# Appendix. Limits and scaling of the threshold of a randomly charged channel

## 1. Model and dimensionless groups

An n-type channel occupies $0<x<L$, $0<y<W$, with ideal contacts at $x=0$ and $x=L$ and insulating side edges. Stored charge gives it a local threshold $V_T(\mathbf r)=\bar V+\Delta\,\xi(\mathbf r)$, where $\xi$ is a stationary random field of zero mean, unit variance and correlation length $\ell$. Conduction is taken to be local and isotropic, with the subthreshold sheet conductance

$$\sigma=\sigma_0\,e^{(V_G-V_T)/V_s}=\sigma_g\,e^{-s\xi},\qquad \sigma_g=\sigma_0e^{z}=e^{\langle\ln\sigma\rangle}.\tag{1}$$

Here $V_G$ is the gate voltage, $V_s=nV_t$, $V_t=k_BT/q$, and $q$ is the elementary charge. The prefactor $\sigma_0$ and the slope factor $n$ are uniform, and angle brackets denote ensemble averages. With the drain voltage $V_{DS}$, the dimensionless groups are

$$s=\frac{\Delta}{V_s},\quad z=\frac{V_G-\bar V}{V_s},\quad v=\frac{V_{DS}}{V_t},\quad \lambda=\frac L\ell,\quad \omega=\frac W\ell .$$

Let the electrons be nondegenerate, and let the drain leave the electrostatic potential of the channel unchanged. Their density then carries a factor $e^{-\varphi/V_t}$, where $\varphi$ is the quasi-Fermi potential measured from the source. The sheet current is $\mathbf J=-\sigma e^{-\varphi/V_t}\nabla\varphi=-\sigma\nabla U$, with $U=V_t(1-e^{-\varphi/V_t})$. Since $\nabla\cdot\mathbf J=0$ is linear in $U$, the drain current is

$$I=GV_t\,(1-e^{-v}),\tag{2}$$

where $G$ is the conductance at vanishing drain bias. For $v\ll1$, $I\simeq GV_{DS}(1-v/2)$. For $v\gg1$, $I$ saturates at $GV_t$ with relative correction $-e^{-v}$. The two asymptotes cross at $v=1$, and the disorder enters both through $G$.

Define the effective threshold $V_{\rm eff}$ as that of a uniform channel with the same $G$. Conductance is proportional to the scale of $\sigma$ and in two dimensions has the same unit, so lengths enter as ratios:

$$G=\frac WL\,\sigma_g\,f(s,\lambda,\omega),\qquad \Theta\equiv V_{\rm eff}-\bar V=-V_s\ln f .\tag{3}$$

Under law (1) the offset $\Theta$ is therefore independent of $z$ and $v$. Two fields serve as examples: a Gaussian field with covariance $e^{-r^2/\ell^2}$, and a two-valued field $\xi=\pm1$.

## 2. The duality theorem

Let $\mathbf E=-\nabla U$ and $\mathbf J=\sigma\mathbf E$ solve the conduction problem, and let $R$ rotate a vector by a quarter turn. Set

$$\mathbf J'=\sigma_gR\,\mathbf E,\qquad \mathbf E'=R\,\mathbf J/\sigma_g .$$

The rotation exchanges curl and divergence, so $\mathbf J'$ is divergence-free and $\mathbf E'$ is curl-free. They obey $\mathbf J'=(\sigma_g^2/\sigma)\mathbf E'$, which is law (1) with $\xi$ replaced by $-\xi$. Contacts and insulating edges change places, as do total current and total drop of $U$. With a subscript for the direction of flow, every sample therefore satisfies

$$G_x[\xi]\;G_y[-\xi]=\sigma_g^2 .\tag{4}$$

The aspect ratios in (3) cancel in this product, so the two offsets are opposite. Now adopt three premises:

1. The joint distribution of $\xi$ at every set of points is unchanged by $\xi\to-\xi$.
2. It is also unchanged by a quarter turn, as it is for an isotropic field.
3. The channel is self-averaging: as $\lambda,\omega\to\infty$, $f$ tends to a nonrandom limit independent of the aspect ratio.

By the first two, $\Theta(L,W)$ has the same distribution as $-\Theta(W,L)$. A square device of any size thus has zero mean offset. The third premise gives $f^2=1$, so the effective sheet conductance $\sigma_{\rm eff}=GL/W$ and the threshold of a large channel are

$$\sigma_{\rm eff}=e^{\langle\ln\sigma\rangle},\qquad V_{\rm eff}=\bar V\tag{5}$$

at every disorder strength $s$.

## 3. Disorder strength

Take a channel whose area averages equal the ensemble averages. A uniform trial field in Dirichlet's principle and a uniform trial current in Thomson's principle give $\langle\sigma^{-1}\rangle^{-1}\le\sigma_{\rm eff}\le\langle\sigma\rangle$. For a symmetric one-point distribution this reads

$$|\Theta|\le V_s\ln\langle e^{s\xi}\rangle .\tag{6}$$

Stripes along the current conduct in parallel and reach the negative limit. Stripes across it conduct in series and reach the positive limit.

For the Gaussian field $\langle e^{s\xi}\rangle=e^{s^2/2}$, and the bound is

$$V_2=\frac{\Delta^2}{2V_s}.$$

For the two-valued field it is $V_s\ln\cosh s$, which becomes $V_2(1-s^2/6)$ at small $s$ and $\Delta-V_s\ln2$ at large $s$. The leading terms $V_2$ and $\Delta$ cross at $s=2$. At fixed $n$ and $\Delta$ this is the temperature $T_\times=q\Delta/2nk_B$. On cooling below it, the Gaussian bound grows as $1/T$ and the two-valued bound saturates, while (5) does not change.

## 4. Channel length and width

This section uses the Gaussian field, measures lengths in units of $\ell$, and starts from a wide channel, $\omega\to\infty$.

Ideal conducting lines laid across an unbounded channel at spacing $L$ divide it into wide strips in series. By Rayleigh's monotonicity law they cannot lower its conductance, so each strip has $f\ge1$. Together with (6),

$$-V_2\le\Theta\le0\tag{7}$$

for all $s$ and $\lambda$.

### Short channel at any fixed disorder strength

As $\lambda\to0$ the channel becomes a set of parallel filaments. The transverse field is of relative order $\lambda^2$ and changes the dissipation at order $\lambda^4$. A filament along which $\xi$ has mean $\xi_m$ and slope $\xi_x$ has the series conductance factor $e^{-s\xi_m}(1-s^2\xi_x^2\lambda^2/24)$.

The covariance gives $\langle\xi_m^2\rangle=1-\lambda^2/6$ and $\langle\xi_x^2\rangle=2$, and these two Gaussian variables are uncorrelated. Averaging gives $\ln f=\tfrac12s^2(1-\lambda^2/6)-s^2\lambda^2/12$, or

$$\Theta=-V_2\left[1-\frac{\lambda^2}{3}+O(\lambda^4)\right].\tag{8}$$

Width alone therefore does not produce (5): a wide, short transistor measures the arithmetic mean of $\sigma$.

### Weak disorder at any length

Write $U\propto x+s\psi$. To first order $\nabla^2\psi=\partial_x\xi$, with $\psi=0$ on the contacts. Integration by parts shows that $|\nabla\psi|^2$ and $\xi\,\partial_x\psi$ have the same average $N$ over the channel. The dissipation then gives $f=1+s^2(\tfrac12-N)$ to second order. Since $f$ is even in $s$,

$$\Theta=-V_2\,h(\lambda)+O(V_ss^4),\qquad h=1-2N .\tag{9}$$

For a Fourier component of wave number $k$ along $y$, the solution is $\partial_x\psi=\xi-k^2\int_0^\lambda g(x,x')\,\xi(x')\,dx'$, where

$$g=\frac{\cosh k(\lambda-|x-x'|)+\cosh k(\lambda-x-x')}{2k\sinh k\lambda}$$

is the Green function of $k^2-\partial_x^2$ with zero slope at both ends. The covariance transformed along $y$ is $\sqrt\pi\,e^{-k^2/4-\rho^2}$, with $\rho=|x-x'|$. Integrating over $x+x'$ leaves

$$h=\frac{2}{\sqrt\pi\,\lambda}\int_0^\infty\!dk\int_0^\lambda\!d\rho\;e^{-k^2/4-\rho^2}B-1,\tag{10}$$

$$B=\frac{k(\lambda-\rho)\cosh k(\lambda-\rho)+\sinh k(\lambda-\rho)}{\sinh k\lambda}.$$

At small $\lambda$, $h\simeq1-\lambda^2/3$, in agreement with (8). For large $\lambda$, split the kernel as

$$B=(k\lambda+1-k\rho)e^{-k\rho}+(\coth k\lambda-1)\,[k(\lambda-\rho)\cosh k\rho-\sinh k\rho].$$

In the first part, the term $k\lambda$ contributes $\sqrt\pi\lambda/2$ to the double integral and cancels the $-1$ in (10). The term $1-k\rho$ contributes $2/3$. The second part is confined to $k\lesssim1/\lambda$, where it tends to $k\lambda(\coth k\lambda-1)$, and contributes $(\pi^2/12\lambda)(\sqrt\pi/2)$. Hence

$$h=\frac{4}{3\sqrt\pi\,\lambda}+\frac{\pi^2}{12\lambda^2}+O(\lambda^{-3}).\tag{11}$$

At this order in $s$ the threshold approaches the mean from below as $\ell/L$. Quadrature of (10) gives:

| $\lambda$ | 1/2 | 1 | 2 | 5 | 20 |
|---|---|---|---|---|---|
| $h$ | 0.924 | 0.758 | 0.464 | 0.176 | 0.0396 |

The crossover, defined by $h=1/2$, lies at $\lambda_\times=$ 1.84.

### Narrow channels and finite area

By (4), a long channel of finite width has the opposite offset, $\Theta=+V_2h(\omega)$ to second order. As $\omega\to0$ it tends to $+V_2$ at any $s$.

In a finite device, $V_{\rm eff}$ equals the area average of $V_T$ to first order in $s$. The covariance integrates to $\pi$ over the plane, so for $\lambda,\omega\gg1$ the standard deviation between devices is

$$\delta V_{\rm eff}=\Delta\sqrt{\pi/\lambda\omega}.\tag{12}$$

For small $s$, this scatter equals the leading offset from (9) and (11) at $W/L=(3\pi/2s)^2$. In wider devices the systematic offset is the larger.

## 5. Anisotropy

Give an unbounded Gaussian channel the covariance $\exp(-x^2/\ell_x^2-y^2/\ell_y^2)$, and let $a=\ell_x/\ell_y$. The equation for $\psi$ makes $N$ the spectral average of $k_x^2/(k_x^2+k_y^2)$. After rescaling the axes,

$$N=\int_0^{2\pi}\frac{d\theta}{2\pi}\,\frac{\cos^2\theta}{\cos^2\theta+a^2\sin^2\theta}=\frac1{1+a},\qquad \Theta=-V_2\,\frac{a-1}{a+1}\tag{13}$$

to second order in $s$. Near isotropy $\Theta\simeq-V_2(a-1)/2$. For $a\gg1$, $\Theta\simeq-V_2(1-2/a)$, which approaches the parallel limit of (6). Half of that limit is reached at $a=3$. Replacing $a$ by $1/a$ reverses the sign, as (4) requires.

## 6. Coverage by a fixed shift

Let charge raise the threshold by $D$ on a fraction $p$ of the area, and put $d=D/V_s$. Suppose that $p=1/2$ and that charged and uncharged regions are statistically interchangeable, as on a checkerboard with a random origin. This is the two-valued field with $\Delta=D/2$. Under the premises of (5), the threshold lies $D/2$ above that of the uncharged channel for every $d$.

Equal areas do not suffice for this result. Consider a charged disc of radius $b$ and conductance $\sigma_ue^{-d}$ inside an uncharged ring of outer radius $b/\sqrt p$ and conductance $\sigma_u$. Apply a uniform field along the polar axis $\theta=0$. The potential in the ring is then proportional to $(r+\beta b^2/r)\cos\theta$. Continuity of potential and radial current at $r=b$ fixes $\beta=\tanh(d/2)$.

In a uniform applied field, the coated disc responds at its outer edge like a uniform disc of conductance $\sigma_u(1-\beta p)/(1+\beta p)$. It can therefore be inserted in a medium of that conductance without disturbing that uniform field. Filling the plane with such discs of all sizes gives an isotropic channel with the threshold shift

$$\Phi=2V_s\operatorname{artanh}\!\left(p\tanh\frac d2\right).\tag{14}$$

At small coverage $\Phi\simeq2pV_s\tanh(d/2)$. The limits in $d$ are

$$\frac{\Phi}{V_s}\simeq pd-\frac{p(1-p^2)}{12}\,d^3\quad(d\ll1),\qquad \frac{\Phi}{V_s}\simeq\ln\frac{1+p}{1-p}-\frac{4p\,e^{-d}}{1-p^2}\quad(d\gg1).$$

At half coverage, $\Phi$ starts as $D/2-V_sd^3/32$ and saturates at $V_s\ln3$, because the uncharged rings form a connected path. The leading terms cross at $D_\times=2V_s\ln3$. By (4), exchanging charged and uncharged regions gives the shift $D-\Phi$. Both patterns have the one-point distribution of the checkerboard, and both violate the first premise.

How much does the pattern matter when the charged area is the same? The plot shows the threshold shift of a large channel against $d$ at $p=1/2$ for interchangeable regions, the two disc patterns, and the two stripe patterns that reach the bounds (6). All five start as $D/2$ and then separate in pairs symmetric about that line: the shift saturates at $V_s\ln2$ for stripes along the current and at $V_s\ln3$ for charged discs, while it keeps growing with $D$ for the other three.

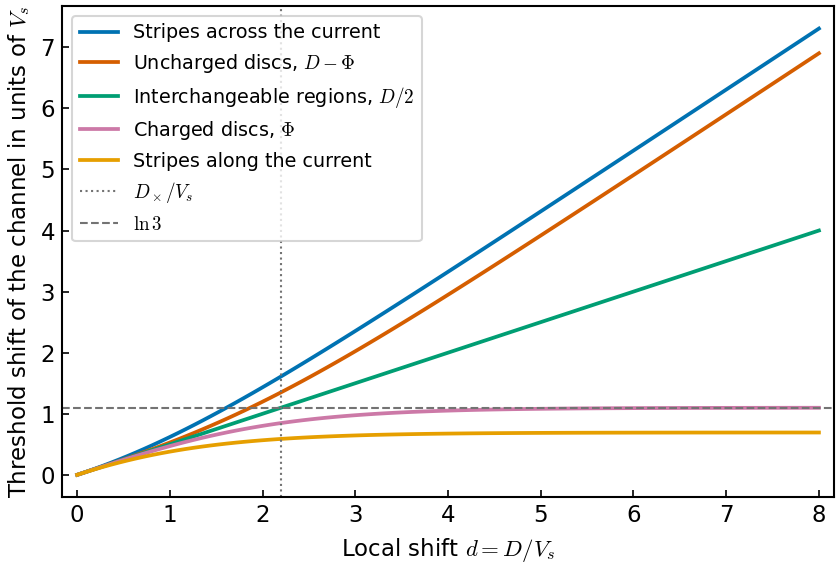

## 7. Gate voltage

To pass through threshold, assume $v\to0$ and replace (1) by the model law $\sigma=\sigma_0F(z-s\xi)$, with $F(z)=\ln(1+e^z)$. For the interchangeable two-valued field, $\ln\sigma$ remains symmetric about its mean at each gate voltage. Under the premises of (5), the duality argument then gives $\sigma_{\rm eff}$ of a large channel as the geometric mean of the two values. Comparison with a uniform channel obeying the same law defines the offset:

$$F\!\left(z-\frac{\Theta}{V_s}\right)=\sqrt{F(z+s)\,F(z-s)}.\tag{15}$$

Below both local thresholds, use $\ln F\simeq z-e^z/2$. Above both, use $F\simeq z$, so that the right side becomes $\sqrt{z^2-s^2}$. The leading offsets are

$$\Theta\simeq V_s\,e^z\sinh^2\frac s2\quad(z\to-\infty),\qquad \Theta\simeq\frac{\Delta^2}{2(V_G-\bar V)}\quad(z\to\infty).\tag{16}$$

For large $s$ there is an intermediate range, $s-|z|\gg1$, in which one kind of region is above threshold and the other below. There $\sigma_{\rm eff}\simeq\sigma_0\sqrt{z+s}\;e^{(z-s)/2}$, and

$$\frac{d\ln\sigma_{\rm eff}}{dz}\simeq\frac12+\frac1{2(z+s)}.$$

The logarithmic slope thus approaches half its subthreshold value. The crossovers bounding this range lie at $z=\pm s$, that is, at $V_G=\bar V\pm\Delta$.

## 8. Numbers for a wide polysilicon test transistor

Represent the transistor by the model above, with symmetric threshold disorder of standard deviation $\Delta=$ 100 mV. Assume $T=$ 300 K, $n=$ 2, $\ell=$ 50 nm, $L=$ 1 µm and $W=$ 50 µm. The results belong to this model and its assumed parameters. They start from $V_s=$ 51.7 mV, $s=$ 1.93, $\lambda=$ 20 and $\omega=$ 1000.

| Crossover | Condition | Value |
|---|---|---|
| Drain voltage | $v=1$ | 25.9 mV |
| Temperature | $s=2$ | 290 K |
| Length, at order $s^2$ | $h=1/2$ | 92.1 nm |
| Shift on isolated discs | $D=2V_s\ln3$ | 114 mV |
| Gate voltage relative to $\bar V$ | $z=\pm s$ | ±100 mV |

**Gaussian disorder.** In the large-channel limit the threshold equals $\bar V$. A wide channel with $L\ll\ell$ has its threshold lower by $V_2=$ 96.7 mV, and its effective sheet conductance is 6.49 times $\sigma_g$. By (7), the offset of an infinitely wide channel of any length lies between these limits. For the assumed dimensions, the leading terms of the expansions about $s=0$, evaluated at the present $s$, are an offset of −3.8 mV from (9) and a scatter of 1.3 mV from (12).

**Two-valued disorder.** The same $\Delta$ corresponds to half coverage by $D=$ 200 mV. In the large-channel limit, the shift from the uncharged threshold depends on the pattern:

| Pattern at half coverage | Formula | Shift (mV) |
|---|---|---|
| Stripes along the current | $D/2-V_s\ln\cosh s$ | 34.8 |
| Charged discs in uncharged rings | $\Phi$ | 54.0 |
| Interchangeable regions, statistically unchanged by a quarter turn | $D/2$ | 100 |
| Uncharged discs in charged rings | $D-\Phi$ | 146 |
| Stripes across the current | $D/2+V_s\ln\cosh s$ | 165 |

For a large channel that obeys the premises of (5), at an assumed gate voltage 300 mV below $\bar V$, (15) adds 0.20 mV to the shift $D/2$. This addition rises to a maximum of 26.3 mV at $V_G-\bar V=$ 107 mV, and at large overdrive it decays as the inverse of the overdrive, according to (16).